# Tilt correction in proximity electron printing: how the image responds to a changed condition

## The question

A silicon carbide stencil membrane hangs 50 µm above a silicon wafer. One of its openings sits at an assumed distance of 40 nm from its design position, in the positive $x$ direction. The electron beam is tilted slightly so that the image of this opening still lands on its target.

Now one condition changes. In which direction does the image move, and how far, in each of these cases?

1. The gap differs from its nominal value by 1 µm.
2. The nominal gap is raised to 100 µm.
3. The wafer warms by 0.5 K.
4. The accelerating voltage rises by 1 %.
5. The membrane has a finite thickness.
6. The beam direction has an error of its own, and the nominal gap is again raised to 100 µm.

Each case is answered first by following the ray, then by calculation. Each starts again from the corrected original state.

## Model and conventions

The $z$ axis points from the membrane to the wafer, and $x$ lies in the membrane plane. The symbols are:

- $g$: nominal gap, measured from the lower face of the membrane;
- $\delta$: gap error, so that the actual gap is $g+\delta$, and $\delta>0$ means a wider gap;
- $u$: displacement of the opening from its design position;
- $s=dx/dz$: slope of the beam, equal to $\tan q$ for a tilt angle $q$;
- $w$: displacement of the target on the wafer from its design position;
- $r$: placement error, defined as landing position minus target position.

The space between membrane and wafer is taken as free of fields, so the electrons travel in straight lines. The beam covers the whole opening, and all its electrons have the same slope. Until case 5 the membrane is treated as infinitely thin.

An electron that leaves the opening at $X+u$, where $X$ is the design position, travels a height $g+\delta$ and moves sideways by $(g+\delta)s$. Its target is at $X+w$. The difference is

$$
r=u+(g+\delta)s-w .
$$

The second lateral axis obeys an equation of the same form. For a displacement with two components, the calculation is therefore done once for each component.

## The correction and what it leaves

With the nominal gap and an unmoved target, $\delta=0$ and $w=0$. The error vanishes when $u+gs=0$, which gives

$$
s=-\frac{u}{g}.
$$

For the opening considered here, $s=$ −8.00 × 10⁻⁴. The minus sign says that the beam must lean back against the displacement of the opening.

If this slope is kept while the gap is wrong, the error is

$$
r=u-(g+\delta)\frac{u}{g}=-\frac{u\,\delta}{g}.
$$

This is the central result. The tilt cancels the distortion at one height, and a gap error brings back the fraction $\delta/g$ of it, with reversed sign for a wider gap.

The correction can also be written approximately with the angle itself, $q=-u/g$. Since $\tan q=q+q^3/3+\dots$, this choice leaves an error at the nominal gap whose leading term is

$$
g\,\frac{q^3}{3}=-\frac{u^3}{3g^2},
$$

or −8.53 × 10⁻⁶ nm here. The calculations below use the slope, for which this term is absent.

Four partial derivatives of $r$, taken at the corrected state, prepare the predictions:

$$
\frac{\partial r}{\partial u}=1,\qquad
\frac{\partial r}{\partial \delta}=s=-\frac{u}{g},\qquad
\frac{\partial r}{\partial s}=g,\qquad
\frac{\partial r}{\partial w}=-1 .
$$

A later change of the opening's position, or of the target's position, enters the error in full. A gap change enters multiplied by the slope. A slope change enters multiplied by the gap.

## Case 1: the gap is wrong, the tilt stays

**Reasoning.** The beam leans toward negative $x$. In a wider gap it travels farther and therefore moves farther toward negative $x$. The distortion is overcorrected, and the error is negative. In a narrower gap the beam is stopped before the correction is complete, and part of the original displacement remains. The error is then positive.

**Calculation.** For $\delta=+$1 µm,

$$
r=-\frac{u\,\delta}{g},
$$

which is −0.800 nm. For a gap narrower by the same amount, the error is +0.800 nm. The two errors have equal size because $r$ is linear in $\delta$.

The same equation turns a placement budget into a gap tolerance. If the magnitude of the error may not exceed $r_{\max}$, then

$$
|\delta|\le \frac{g\,r_{\max}}{|u|}.
$$

A budget of 0.5 nm allows a gap error of 0.625 µm in either direction. An opening with twice the displacement would have half this tolerance, since it needs twice the slope.

## Case 2: a wider nominal gap

Two situations have to be kept apart: the tilt may be left at its old value or set anew.

**Reasoning with the old tilt.** The whole increase of the gap acts as a gap error. As in case 1, the longer path overcorrects the distortion, so the error is negative.

**Calculation with the old tilt.** The increase from 50 µm to 100 µm equals the original gap, so $\delta=g$ and $r=-u$. The image is displaced by −40 nm. It is as far from its target as it would be with no correction in the original state, but on the opposite side.

**Reasoning with a new tilt.** A longer path needs a smaller slope to produce the same sideways shift. A smaller slope also makes the landing point less sensitive to height. With the same mechanical gap error as in case 1, the error keeps its sign and becomes smaller.

**Calculation with a new tilt.** The new slope is $-u/g_2$, where $g_2$ is the new nominal gap. Its value is −4.00 × 10⁻⁴. A gap wider than this new nominal value by 1 µm leaves

$$
r=-\frac{u\,\delta}{g_2},
$$

or −0.400 nm. Doubling the gap has halved both the slope and the error.

This reduction belongs to a fixed absolute gap error. If the gap error grows in proportion to the gap, then $\delta/g$ is constant and the error stays the same.

## Case 3: the wafer warms

The target lies at a distance $X=$ 10 mm, in the positive $x$ direction, from a point of the wafer that stays fixed. The wafer starts at 293 K, warms uniformly and expands freely. The membrane and the gap remain as they were.

**Reasoning.** The target moves outward, toward positive $x$. The image stays where it was, because neither the opening nor the beam has changed. It therefore lies on the inner side of the target, and the error is negative.

To follow the target, the image must move toward positive $x$. The opening is already displaced in that direction, so part of its displacement has become useful. As long as the target moves less than $u$, the beam needs less tilt than before.

**Calculation.** With a linear expansion coefficient $\alpha$, taken as constant over the temperature step $\Delta T$, the target moves by

$$
w=\alpha X\,\Delta T .
$$

The compiled value for silicon at 293 K is $\alpha=$ 2.6 ppm/K (Kaye and Laby Online, NPL). It gives $w=$ 13 nm. With the old tilt the error is $r=-w$, or −13 nm.

The new tilt follows from $u+gs-w=0$:

$$
s=\frac{w-u}{g}.
$$

Its value is −5.40 × 10⁻⁴, smaller in magnitude than the original −8.00 × 10⁻⁴. A gap error now leaves $r=s\delta=(w-u)\delta/g$. For the gap error of case 1 this is −0.540 nm instead of −0.800 nm.

The gap sensitivity is thus set by the difference between the opening's displacement and the target's displacement. If the two were equal, the required slope would be zero, and a gap error would cause no placement error in this model.

## Case 4: the accelerating voltage rises

The response depends on how the tilt is produced. Let a deflector exert a constant transverse force $f$ on each electron over a length $L$. The electrons enter along $z$ with speed $v$ and nonrelativistic kinetic energy $K=mv^2/2$, which is proportional to the accelerating voltage. The force is held fixed while the voltage changes.

**Reasoning.** Faster electrons spend less time in the deflector and gain less transverse velocity. They also have a larger forward velocity. Both effects reduce the slope. The distortion is undercorrected, and the error has the sign of $u$, which is positive here.

**Calculation.** The time in the deflector is $L/v$, so the transverse velocity is $fL/(mv)$. Division by the forward velocity gives

$$
s=\frac{fL}{mv^2}=\frac{fL}{2K}.
$$

If the voltage rises by the fraction $\eta$, the kinetic energy becomes $(1+\eta)K$, and the slope becomes $-u/[g(1+\eta)]$. The error is

$$
r=u-\frac{u}{1+\eta}=\frac{\eta}{1+\eta}\,u .
$$

For a rise of 1 % this is +0.396 nm. A fall by the same fraction replaces $\eta$ by $-\eta$ and gives −0.404 nm. The fall has the slightly larger effect because its denominator, $1-\eta$, is smaller than $1+\eta$.

The gap has dropped out of this result. A wider gap lengthens the path, but the corrected slope is smaller in the same proportion. To restore the correction, the deflecting force must rise by the factor $1+\eta$.

## Case 5: the membrane has a thickness

Let the membrane have an assumed thickness $t=$ 1 µm and the opening an assumed width $a=$ 100 nm. The side walls are parallel to $z$ and stop every electron that hits them. The beam illuminates the opening uniformly. The displacement $u$ now refers to the centre of the opening.

**Reasoning.** The beam leans toward negative $x$. Electrons that enter close to the wall on the negative side run into that wall. On the positive side the upper edge casts a shadow into the opening. The bundle that leaves the lower face is narrower than the opening, and its centre has moved toward negative $x$. Since the tilt already cancelled $u$ below the lower face, this extra shift overcorrects the distortion. The error is negative.

**Calculation.** Measure $x$ from the wall on the negative side. An electron that leaves the lower face at $x$ entered the upper face at $x-st=x+|s|t$. Both positions must lie between $0$ and $a$, so the bundle fills

$$
0\le x\le a-|s|t .
$$

Its centre is at $a/2-|s|t/2=a/2+st/2$. After crossing the gap, the centre has moved by

$$
s\left(g+\frac{t}{2}\right)
$$

from the centre of the opening. For a positive slope the blocked part lies on the other side, and the same expression follows.

Half the thickness therefore acts as an addition to the gap. With the old slope the error is

$$
r=-\frac{u\,t}{2g},
$$

or −0.400 nm. The printed width is reduced by $|s|t=|u|t/g$, which is 0.800 nm.

The position error disappears when the slope is set to $s=-u/(g+t/2)$. This is the original rule with the gap measured from the middle plane of the membrane. The loss of width does not disappear with it: at the new slope it is 0.792 nm.

## Case 6: the beam direction has an error

Return to the thin membrane. Let the actual slope be $-u/g+\varepsilon$, where the direction error satisfies $|\varepsilon|\le\tau$ with an assumed limit $\tau=$ 10⁻⁵. The gap error satisfies $|\delta|\le D$ with $D=$ 1 µm. The question is whether the wider nominal gap of case 2, with its tilt set anew, still reduces the largest possible error.

**Reasoning.** The gap error acts through the corrective slope, which is smaller at a wider gap. The direction error acts through the length of the path, which is larger at a wider gap. The two contributions respond in opposite directions, so the sign of the total change depends on their sizes. A gap of intermediate size must balance them.

**Calculation.** Insert the slope into the placement equation with $w=0$:

$$
r=-\frac{u\,\delta}{g}+g\varepsilon+\delta\varepsilon .
$$

For $u>0$, the choice $\delta=D$ and $\varepsilon=-\tau$ makes all three terms negative and as large in magnitude as their limits permit. The largest error magnitude is therefore

$$
B(g)=\frac{uD}{g}+g\tau+D\tau .
$$

The change between two nominal gaps $g_1$ and $g_2$ is

$$
B(g_2)-B(g_1)=(g_2-g_1)\left(\tau-\frac{uD}{g_1g_2}\right).
$$

Widening the gap is harmful when $g_1g_2>uD/\tau$. For the two gaps considered, $\sqrt{g_1g_2}=$ 70.7 µm, while $\sqrt{uD/\tau}=$ 63.2 µm. The wider gap is harmful: $B$ rises from 1.31 nm to 1.41 nm.

The minimum follows from $dB/dg=-uD/g^2+\tau=0$:

$$
g_*=\sqrt{\frac{uD}{\tau}},\qquad
B(g_*)=2\sqrt{uD\tau}+D\tau .
$$

The second derivative, $2uD/g^3$, is positive, so this is a minimum. It lies at 63.2 µm, where the largest error is 1.27 nm. These values belong to the model with its assumed displacement and direction limit.

The largest error $B$ is smallest at the gap where the falling contribution of the gap error, $uD/g$, crosses the rising contribution of the direction error, $g\tau$. All three are plotted against the nominal gap, with the tilt set anew at each gap and with $u=$ 40 nm, $D=$ 1 µm and $\tau=$ 10⁻⁵ held fixed.

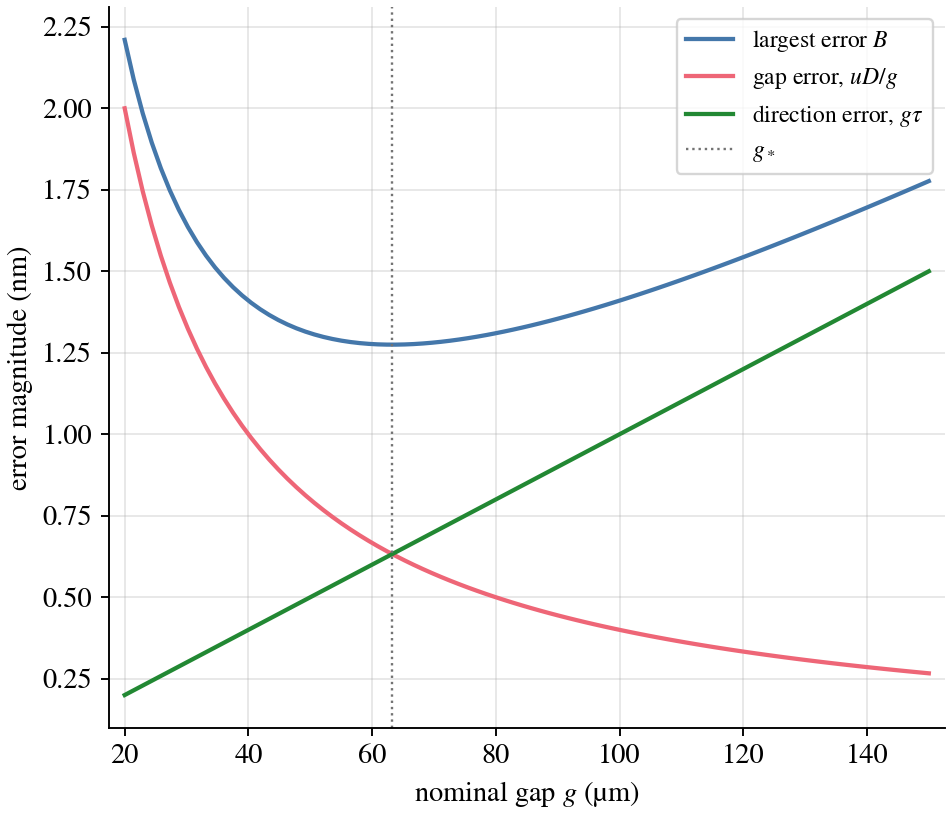

## The responses side by side

The table lists the image error for $u>0$.

| Changed condition | Tilt | Formula for $r$ | Error in nm |
|---|---|---|---:|
| Gap wider by $\delta$ | kept | $-u\delta/g$ | −0.800 |
| Gap narrower by $\delta$ | kept | $+u\delta/g$ | 0.800 |
| Nominal gap doubled | kept | $-u$ | −40 |
| Nominal gap doubled, then wider by $\delta$ | set anew | $-u\delta/g_2$ | −0.400 |
| Wafer warmer by $\Delta T$ | kept | $-\alpha X\Delta T$ | −13 |
| Voltage higher by fraction $\eta$ | force kept | $+u\eta/(1+\eta)$ | 0.396 |
| Membrane thickness $t$ included | kept | $-ut/(2g)$ | −0.400 |

The signs follow from one picture. The corrective beam leans against the displacement of the opening. A longer path overcorrects it, a weaker slope undercorrects it, and a target that moves outward leaves the image behind.